# Purge time with a mixing factor and contaminated supply gas

A glovebox filled with air is flushed with nitrogen before a precursor container is changed. The nitrogen carries a trace of oxygen, and part of it reaches the outlet without mixing with the gas in the box. The time needed to lower the oxygen mole fraction from $C_0$ to a target $C_t$ follows from a balance of amounts of substance.

## Premises and conventions

All compositions are mole fractions of oxygen, and 1 ppm denotes a mole fraction of $10^{-6}$. Time $t$ starts when the nitrogen flow is switched on. The premises are as follows.

1. **State of the gas.** The box has a fixed free gas volume $V$. The gas is ideal, and its temperature $T$ and pressure $p$ are uniform and constant.
2. **Supply.** Gas enters at a constant volumetric flow $Q>0$, stated at the temperature and pressure of the box. Its oxygen mole fraction $C_s\ge 0$ is constant.
3. **No sources or sinks.** No gas is produced, consumed, adsorbed or released inside the box. Gas crosses the boundary of the box at the inlet and the outlet alone.
4. **Mixing.** A fraction $1/K$ of the supply enters a region of uniform composition $C(t)$ that fills the volume $V$. The remaining fraction $1-1/K$ flows from inlet to outlet without exchanging gas with that region, along a path whose volume is set to zero. The two streams join at the outlet. The mixing factor $K$ is constant, finite and satisfies $K\ge 1$.

For $K=1$ the bypass stream vanishes and the whole supply mixes with the contents of the box. A larger $K$ means that a smaller part of the supply takes part in the dilution.

## The balance for the mixed region

By the ideal gas law the amount of gas in the mixed region is

$$
n=\frac{pV}{RT},
$$

where $R$ is the gas constant. Since $p$, $V$ and $T$ are constant, so is $n$. The same law converts the supply flow into a molar flow,

$$
\dot n_s=\frac{pQ}{RT}.
$$

By premise 4 the region receives gas at the rate $\dot n_s/K$. Its total amount does not change and nothing is produced or consumed in it, so gas also leaves the region at the rate $\dot n_s/K$. The entering gas has composition $C_s$. The leaving gas has composition $C$, because the region is uniform. The oxygen balance is therefore

$$
\frac{d(nC)}{dt}=\frac{\dot n_s}{K}\,C_s-\frac{\dot n_s}{K}\,C .
$$

On the left, $n$ can be taken out of the derivative. Division by $n$ and use of $\dot n_s/n=Q/V$ give

$$
\frac{dC}{dt}=-\frac{Q}{KV}\,(C-C_s).
$$

The pressure and temperature have cancelled. The box behaves like a perfectly mixed box of the same volume supplied with the effective flow $Q/K$.

The factor $1/K$ multiplies both the oxygen brought in and the oxygen carried out. If it were applied to the outflow term alone, the balance would read $V\,dC/dt=QC_s-(Q/K)C$, with the steady value $KC_s$. For $K>1$ and $C_s>0$ the box would then settle at a higher oxygen level than its supply. This contradicts the premises: once the box has the composition $C_s$, both streams reaching the outlet have that composition too, and the oxygen content no longer changes.

## Composition at the outlet

The outlet receives $\dot n_s/K$ of gas from the mixed region and $(1-1/K)\,\dot n_s$ of unmixed supply. Dividing the oxygen flow by the total flow $\dot n_s$ gives

$$
C_{\text{out}}=\frac{C}{K}+\left(1-\frac1K\right)C_s
=C_s+\frac{C-C_s}{K}.
$$

This result provides a check on the balance of the whole box. The net oxygen inflow, expressed as a volume flow, is

$$
Q\,(C_s-C_{\text{out}})=-\frac{Q}{K}\,(C-C_s)=V\frac{dC}{dt},
$$

in agreement with the balance for the mixed region.

For $K>1$ and $C>C_s$ the outlet composition lies below $C$. An analyser at the outlet then reads less oxygen than the box contains.

## Solution of the differential equation

Define the excess over the supply and the time constant by

$$
y(t)=C(t)-C_s,\qquad \theta=\frac{KV}{Q}.
$$

Since $C_s$ is constant, $dy/dt=dC/dt$, and the balance becomes

$$
\frac{dy}{dt}=-\frac{y}{\theta}.
$$

Multiplication by $e^{t/\theta}$ and the product rule give

$$
\frac{d}{dt}\left(y\,e^{t/\theta}\right)
=e^{t/\theta}\left(\frac{dy}{dt}+\frac{y}{\theta}\right)=0 .
$$

The product $y\,e^{t/\theta}$ is thus constant and equal to its value at $t=0$, which is $C_0-C_s$. Hence

$$
C(t)=C_s+(C_0-C_s)\,e^{-t/\theta}.
$$

The quantity that decays exponentially is the excess $C-C_s$. The mole fraction $C$ itself tends to $C_s$.

## The purge time

Let the box start above the supply level, $C_0>C_s$. Setting $C(t)=C_t$ gives

$$
C_t-C_s=(C_0-C_s)\,e^{-t/\theta}.
$$

The right side is positive for every finite $t$, so a target can be reached in finite time only if $C_t>C_s$. Under this condition both sides may be divided by the positive quantity $(C_t-C_s)\,e^{-t/\theta}$:

$$
e^{t/\theta}=\frac{C_0-C_s}{C_t-C_s}.
$$

The exponential function is strictly increasing, so this equation has one real solution. It is non-negative when the ratio is at least 1, that is, when $C_t\le C_0$. Taking the logarithm yields

$$
\boxed{\,t=\frac{KV}{Q}\,\ln\frac{C_0-C_s}{C_t-C_s}\,,\qquad C_s<C_t\le C_0\,}
$$

The ratio is unchanged when all three compositions are multiplied by the same factor. They may therefore be inserted in ppm or in percent, provided that one unit is used throughout.

### Approach to the supply level

Write the margin between target and supply as $\delta=C_t-C_s$. For any chosen time $t_1>0$, the purge takes longer than $t_1$ whenever

$$
\delta<(C_0-C_s)\,e^{-t_1/\theta}.
$$

Since $t_1$ can be chosen as large as desired, the purge time grows without bound as $C_t$ approaches $C_s$ from above. The growth is logarithmic. Replacing $\delta$ by $\delta/2$ at fixed $C_0$ and $C_s$ adds

$$
\theta\ln\frac{C_0-C_s}{\delta/2}-\theta\ln\frac{C_0-C_s}{\delta}=\theta\ln 2,
$$

whatever the value of $\delta$ was. Each further halving of the margin costs the same additional time.

At the same $K$, a higher flow reduces $\theta$, but it does not remove the limit. The final composition $C_s$ contains neither $Q$ nor $K$, so a target at or below $C_s$ requires a purer supply.

## Consequences for the design of a purge

### Nitrogen consumption

The volume of supply gas used, stated at box conditions, is

$$
V_s=Qt=KV\ln\frac{C_0-C_s}{C_t-C_s}.
$$

If $K$ is the same at two flows, the higher flow shortens the purge and leaves the consumption unchanged. A reduction of $K$ lowers both the time and the consumption in proportion.

### Time added by supply contamination

With oxygen-free nitrogen the purge time would be $t_{\text{clean}}=\theta\ln(C_0/C_t)$. Subtracting it from the full result gives

$$
t-t_{\text{clean}}
=\theta\ln\frac{C_t\,(C_0-C_s)}{C_0\,(C_t-C_s)}
=\theta\ln\frac{1-C_s/C_0}{1-C_s/C_t}.
$$

For $0<C_s<C_t<C_0$ the numerator exceeds the denominator, so the difference is positive. The sensitivity at fixed $C_0$ and $C_t$ is

$$
\frac{\partial t}{\partial C_s}
=\theta\left(\frac{1}{C_t-C_s}-\frac{1}{C_0-C_s}\right)
=\frac{\theta\,(C_0-C_t)}{(C_0-C_s)(C_t-C_s)}>0 .
$$

A second differentiation gives

$$
\frac{\partial^2 t}{\partial C_s^2}
=\theta\left[\frac{1}{(C_t-C_s)^2}-\frac{1}{(C_0-C_s)^2}\right]>0 .
$$

Equal increments of supply contamination therefore cost progressively more time as $C_s$ rises towards the target.

### Supply purity for a given time budget

Suppose that the purge may last no longer than $t_b$, and let $\tau=t_b/\theta$. The requirement $C(t_b)\le C_t$ reads

$$
C_s\left(1-e^{-\tau}\right)+C_0\,e^{-\tau}\le C_t .
$$

Since $1-e^{-\tau}>0$, this is equivalent to

$$
C_s\le C_{s,\max}=\frac{C_t-C_0\,e^{-\tau}}{1-e^{-\tau}} .
$$

The bound is non-negative when $e^{-\tau}\le C_t/C_0$, which means $t_b\ge t_{\text{clean}}$. If the budget is shorter than $t_{\text{clean}}$, no supply purity meets it.

### Stopping on an outlet reading

Let the purge be stopped when the outlet analyser reads $C_t$. From the outlet relation, the composition in the box at that moment is

$$
C=C_s+K\,(C_t-C_s).
$$

For $K>1$ this lies above the target. Provided that the initial outlet reading is above $C_t$, the reading is reached at

$$
t_{\text{out}}=\theta\ln\frac{C_0-C_s}{K\,(C_t-C_s)}=t-\theta\ln K .
$$

The purge then ends too early by $\theta\ln K$. The outlet reading that corresponds to $C=C_t$ in the box is

$$
C_{\text{out}}^{*}=C_s+\frac{C_t-C_s}{K}.
$$

## Numerical illustration: a glovebox before precursor changeover

Consider a model glovebox that contains air and is purged with nitrogen. The volume, flow, target and time budget are given. The mixing factor and the oxygen contents of air and supply are assumed, so the results belong to this model box.

| Quantity | Value | Status |
|---|---:|---|
| Free gas volume $V$ | 0.8 m³ | given |
| Nitrogen flow $Q$ at box conditions | 0.002 m³/s | given |
| Target oxygen level $C_t$ | 10 ppm | given |
| Time budget $t_b$ | 170 min | given |
| Mixing factor $K$ | 2.5 | assumed |
| Initial oxygen level $C_0$ | 21 % | assumed |
| Oxygen level of the supply $C_s$ | 4 ppm | assumed |

The target lies above the supply level and below the initial level, so the purge time is finite. The time constant is $\theta=KV/Q$, or 16.7 min. The logarithm of the ratio of excesses is 10.46, and their product gives the purge time:

**$t$ = 174.4 min.**

During this time the box consumes 20.9 m³ of nitrogen, which is 26.2 times its free volume. With perfect mixing, $K=1$, the same target would be reached in 69.8 min.

Oxygen-free nitrogen would need 165.9 min at the assumed mixing factor. The contamination of the supply thus adds 8.5 min. Halving the margin between target and supply would add a further 11.6 min.

The purge time exceeds the budget of 170 min, whereas the time with oxygen-free nitrogen is within it. A purer supply can therefore meet the budget without a change of flow or mixing. The bound derived above requires $C_s$ to be at most 2.19 ppm.

How does the purge time depend on the oxygen level of the supply? The plot shows $t$ against $C_s$ for $V$ = 0.8 m³, $Q$ = 0.002 m³/s, $K$ = 2.5, $C_0$ = 21 % and $C_t$ = 10 ppm. The curve crosses the time budget at $C_{s,\max}$ and climbs ever more steeply as $C_s$ approaches the target.

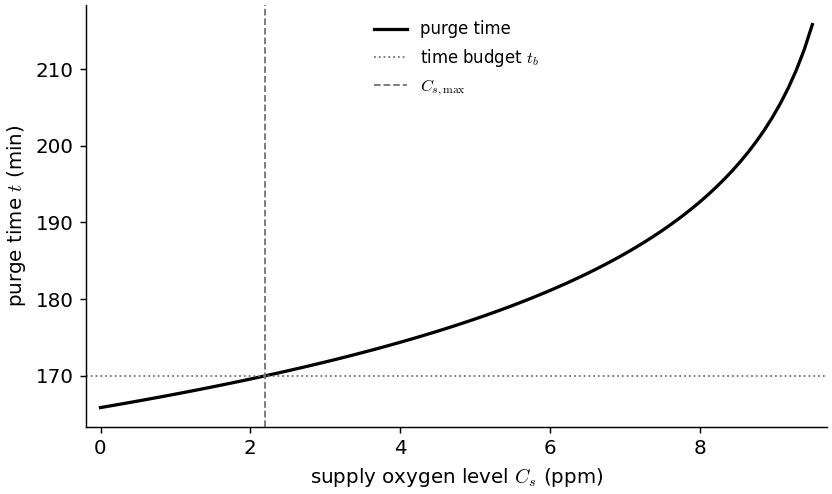

If the purge with the original supply were stopped as soon as the outlet read 10 ppm, it would end after 159.1 min, with 19 ppm of oxygen still in the box. The target inside the box is met when the outlet reading has fallen to 6.40 ppm.